\section{Energy moments of the oscillator strength and bounds on the polarisability}

\subsection{Premises and conventions}

Atomic units are used ($\hbar=m_e=e=4\pi\varepsilon_0=1$). The $N$ electrons move non-relativistically in the Coulomb field of fixed nuclei with charges $Z_A$ at $\mathbf R_A$:
\begin{equation}
H=\sum_{i}\frac{p_i^2}{2}+\sum_i v(\mathbf r_i)+\sum_{i<k}\frac{1}{r_{ik}},\qquad
v(\mathbf r)=-\sum_A\frac{Z_A}{|\mathbf r-\mathbf R_A|}.
\label{eq:H}
\end{equation}
The ground state $|0\rangle$ is bound, normalised and non-degenerate, so its wavefunction $\Psi$ can be chosen real. Spin sums are implied in all integrals. The eigenstates $|n\rangle$ form a complete set, and sums over $n$ include integrals over the continuum. Define
\begin{equation}
\mathbf D=\sum_i\mathbf r_i,\qquad \mathbf P=\sum_i\mathbf p_i,\qquad \Delta E_n=E_n-E_0 .
\end{equation}
The orientation-averaged oscillator strengths and their moments are
\begin{equation}
f_n=\tfrac23\,\Delta E_n\,|\langle n|\mathbf D|0\rangle|^2,\qquad
S(k)=\sum_{n\neq0}f_n\,\Delta E_n^{\,k}.
\label{eq:f}
\end{equation}
Since $|0\rangle$ is the ground state, $f_n\ge0$. The lowest excitation energy with $f_n\neq0$ is called $\Delta E_1$.

\subsection{The moments $S(-2)$, $S(-1)$ and $S(0)$}

A static field $F$ along axis $j$ adds $F D_j$ to $H$; the nuclear dipole adds a constant, which does not enter the second order. Second-order perturbation theory gives
\begin{equation}
E^{(2)}=-F^2\sum_{n\ne0}\frac{|\langle n|D_j|0\rangle|^2}{\Delta E_n}=-\tfrac12\alpha_{jj}F^2 .
\end{equation}
Solving for $\alpha_{jj}$ and averaging over the three axes yields
\begin{equation}
\alpha=\tfrac13\sum_j\alpha_{jj}=\tfrac23\sum_{n\ne0}\frac{|\langle n|\mathbf D|0\rangle|^2}{\Delta E_n}=S(-2).
\label{eq:alpha}
\end{equation}

For $k=-1$ the energy factor cancels. Completeness, with the term $n=0$ subtracted, gives
\begin{equation}
S(-1)=\tfrac23\left(\langle \mathbf D^2\rangle-\langle\mathbf D\rangle^2\right).
\label{eq:Sm1}
\end{equation}
For an atom or atomic ion with the nucleus at the origin, $\langle\mathbf D\rangle=0$ by parity.

The potential commutes with $\mathbf D$, so the kinetic energy alone contributes to
\begin{equation}
[H,D_j]=-iP_j,\qquad [D_j,[H,D_j]]=-i[D_j,P_j]=N .
\label{eq:comm}
\end{equation}
Inserting the complete set into the expectation value of the double commutator gives $2\sum_n\Delta E_n|\langle n|D_j|0\rangle|^2=N$. Summing over $j$ and multiplying by $\tfrac13$ gives
\begin{equation}
S(0)=N .
\label{eq:S0}
\end{equation}

\subsection{The moments $S(1)$ and $S(2)$}

The matrix element of the first relation in \eqref{eq:comm} is
\begin{equation}
\Delta E_n\langle n|D_j|0\rangle=-i\langle n|P_j|0\rangle .
\label{eq:vel}
\end{equation}
For $n=0$ it shows that $\langle0|P_j|0\rangle=0$. Squaring, summing over $j$ and using completeness gives
\begin{equation}
S(1)=\tfrac23\sum_n|\langle n|\mathbf P|0\rangle|^2=\tfrac23\langle\mathbf P^2\rangle .
\label{eq:S1}
\end{equation}

One more power of the energy gives
\begin{equation}
S(2)=\tfrac23\sum_n\Delta E_n|\langle n|\mathbf P|0\rangle|^2
=\tfrac23\sum_j\langle P_j\Psi|(H-E_0)P_j\Psi\rangle .
\label{eq:S2a}
\end{equation}
Let $\nabla_{\!T}=\sum_i\nabla_i$, so that $\mathbf P=-i\nabla_{\!T}$. The electron repulsion depends on coordinate differences, hence $\nabla_{\!T}$ annihilates it. With $(H-E_0)\Psi=0$,
\begin{equation}
(H-E_0)P_j\Psi=[H,P_j]\Psi=i\,G_j\Psi,\qquad
\mathbf G=\sum_i\nabla_i v(\mathbf r_i).
\end{equation}
At a nucleus $\mathbf G$ diverges as the inverse square of the distance, while $\Psi$ and its first derivatives stay bounded. The product in \eqref{eq:S2a} is therefore integrable, and because $(-i\nabla_{\!T}\Psi)^*=i\nabla_{\!T}\Psi$,
\begin{equation}
S(2)=-\tfrac23\int\Psi\,\mathbf G\cdot\nabla_{\!T}\Psi\,d\tau
=-\tfrac13\int\mathbf G\cdot\nabla_{\!T}\Psi^2\,d\tau .
\end{equation}
In the term of $\mathbf G$ that belongs to electron $i$, derivatives with respect to the other electrons integrate to zero, because $\Psi$ vanishes at infinity. The remaining derivatives combine into the gradient of the electron density $\rho$, normalised to $N$:
\begin{equation}
S(2)=-\tfrac13\int\nabla v\cdot\nabla\rho\;d^3r .
\label{eq:grad}
\end{equation}
For nucleus $A$ use spherical coordinates $(q,\Omega)$ centred at $\mathbf R_A$. Its part of $\nabla v$ is radial with magnitude $Z_A/q^2$, and the volume element cancels the $q^{-2}$:
\begin{equation}
\int d\Omega\int_0^\infty q^2\,\frac{Z_A}{q^2}\frac{\partial\rho}{\partial q}\,dq=-4\pi Z_A\,\rho(\mathbf R_A).
\end{equation}
Summation over the nuclei gives
\begin{equation}
S(2)=\frac{4\pi}{3}\sum_A Z_A\,\rho(\mathbf R_A).
\label{eq:S2}
\end{equation}

\subsection{Bounds on the polarisability}

Since $f_n\ge0$, the numbers $\sqrt{f_n}$ and $\sqrt{f_n}/\Delta E_n$ are real. The Cauchy--Schwarz inequality applied to them reads
\begin{equation}
S(-1)^2=\Big(\sum_n\sqrt{f_n}\,\frac{\sqrt{f_n}}{\Delta E_n}\Big)^2\le S(0)\,S(-2)=N\alpha .
\end{equation}
For every term with $f_n\ne0$, $1/\Delta E_n\le1/\Delta E_1$. Multiplying by $f_n/\Delta E_n\geq0$ and summing gives $\alpha\le S(-1)/\Delta E_1$. Together,
\begin{equation}
\frac{S(-1)^2}{N}\;\le\;\alpha\;\le\;\frac{S(-1)}{\Delta E_1}.
\label{eq:bounds}
\end{equation}
Both inequalities become equalities if all the strength lies at one excitation energy.

\subsection{Illustration: a screened-charge model of the Li$^+$ ground state}

The ion has $Z=3$ and $N=2$. The model replaces the electron repulsion by an effective nuclear charge $\zeta$:
\begin{equation}
H_\zeta=\sum_{i=1}^{2}\left(\frac{p_i^2}{2}-\frac{\zeta}{r_i}\right),\qquad
\Psi=\varphi(r_1)\varphi(r_2),\quad \varphi(r)=\sqrt{\frac{\zeta^3}{\pi}}\,e^{-\zeta r},
\end{equation}
with a singlet spin factor. The charge is fixed by minimising the expectation value of the full Hamiltonian \eqref{eq:H}. Each electron contributes $\zeta^2/2$ of kinetic energy and $-Z\zeta$ of nuclear attraction. The density $\varphi^2$ produces the potential $1/r-(\zeta+1/r)e^{-2\zeta r}$, whose average over $\varphi^2$ is the repulsion energy $5\zeta/8$. Hence
\begin{equation}
E(\zeta)=\zeta^2-2Z\zeta+\tfrac58\zeta,\qquad
\frac{dE}{d\zeta}=0\;\Rightarrow\;\zeta=Z-\tfrac5{16}=2.6875.
\end{equation}

The derivations above hold for $H_\zeta$ with nuclear charge $\zeta$ and no repulsion. The electrons are uncorrelated, so $\langle\mathbf r_1\cdot\mathbf r_2\rangle=\langle\mathbf p_1\cdot\mathbf p_2\rangle=0$. With $\langle r_i^2\rangle=3/\zeta^2$, $\langle p_i^2\rangle=\zeta^2$ and $\rho(0)=2\zeta^3/\pi$,
\begin{equation}
S(-1)=\frac{4}{\zeta^2},\qquad S(0)=2,\qquad S(1)=\frac{4\zeta^2}{3},\qquad S(2)=\frac{8\zeta^4}{3}.
\end{equation}

The polarisability follows from the first-order function $\chi$ of one electron in the perturbation $Fz$. It obeys
\begin{equation}
\left(\frac{p^2}{2}-\frac{\zeta}{r}+\frac{\zeta^2}{2}\right)\chi=-z\varphi,\qquad
\chi=-z\left(\frac1{\zeta^2}+\frac{r}{2\zeta}\right)\varphi .
\end{equation}
Substitution verifies the solution: with $\chi=g\varphi$ the left side is $\varphi(-\tfrac12\nabla^2g+\zeta\,\partial g/\partial r)$, where $\nabla^2(zr)=4z/r$, and the terms in $z/r$ cancel. The second-order energy is $F^2\langle\varphi|z|\chi\rangle$ per electron. With $\langle z^2\rangle=1/\zeta^2$ and $\langle z^2r\rangle=5/(2\zeta^3)$, the two electrons give
\begin{equation}
\alpha=-4\langle\varphi|z|\chi\rangle=4\left(\frac1{\zeta^4}+\frac{5}{4\zeta^4}\right)=\frac{9}{\zeta^4}.
\end{equation}

The lowest dipole-allowed excitation is $1s\to2p$, with $\Delta E_1=\zeta^2/2-\zeta^2/8=3\zeta^2/8$. The bounds \eqref{eq:bounds} become
\begin{equation}
\frac{8}{\zeta^4}\le\frac{9}{\zeta^4}\le\frac{32}{3\zeta^4}.
\end{equation}
For one electron with $\zeta=1$, the hydrogen atom, the same steps give $4\le\tfrac92\le\tfrac{16}{3}$.

For the Li$^+$ model the moments in atomic units are $S(-1)=0.554$, $S(1)=9.63$ and $S(2)=139$, and the first excitation energy is $\Delta E_1=2.71$ hartree, or 73.7 eV. The polarisability and its bounds, in units of $a_0^3$, are
\begin{equation}
0.153\;\le\;\alpha=0.173\;\le\;0.204.
\end{equation}
These values belong to $H_\zeta$; the inequalities \eqref{eq:bounds} themselves hold equally for the full Hamiltonian \eqref{eq:H}.

The plot below shows the two bounds \eqref{eq:bounds} in the scaled form $\alpha\,\Delta E_1^2/N$ against $S(-1)\,\Delta E_1/N$, in which they are the same curves for every system. The Li$^+$ model lies between them at the abscissa 0.750 and the ordinate 0.633, closer to the lower bound, and this position does not depend on $\zeta$. The bounds meet at the right end, where all the strength lies at $\Delta E_1$.

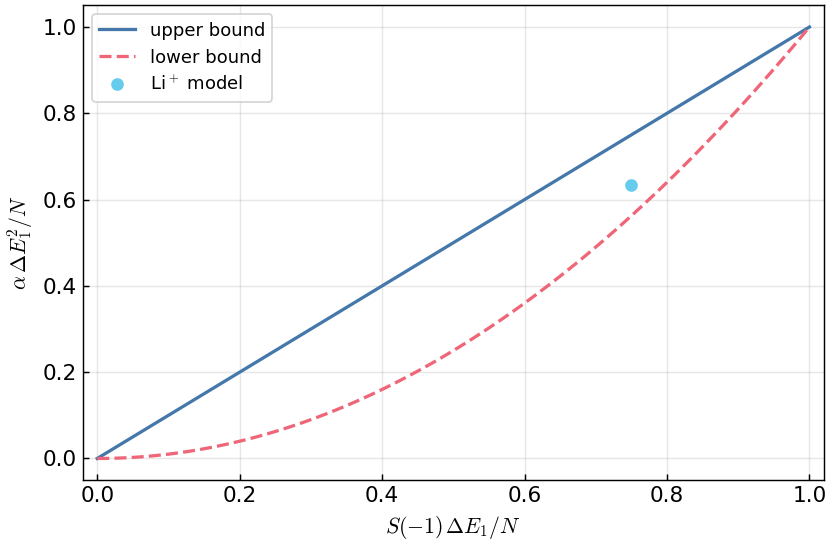

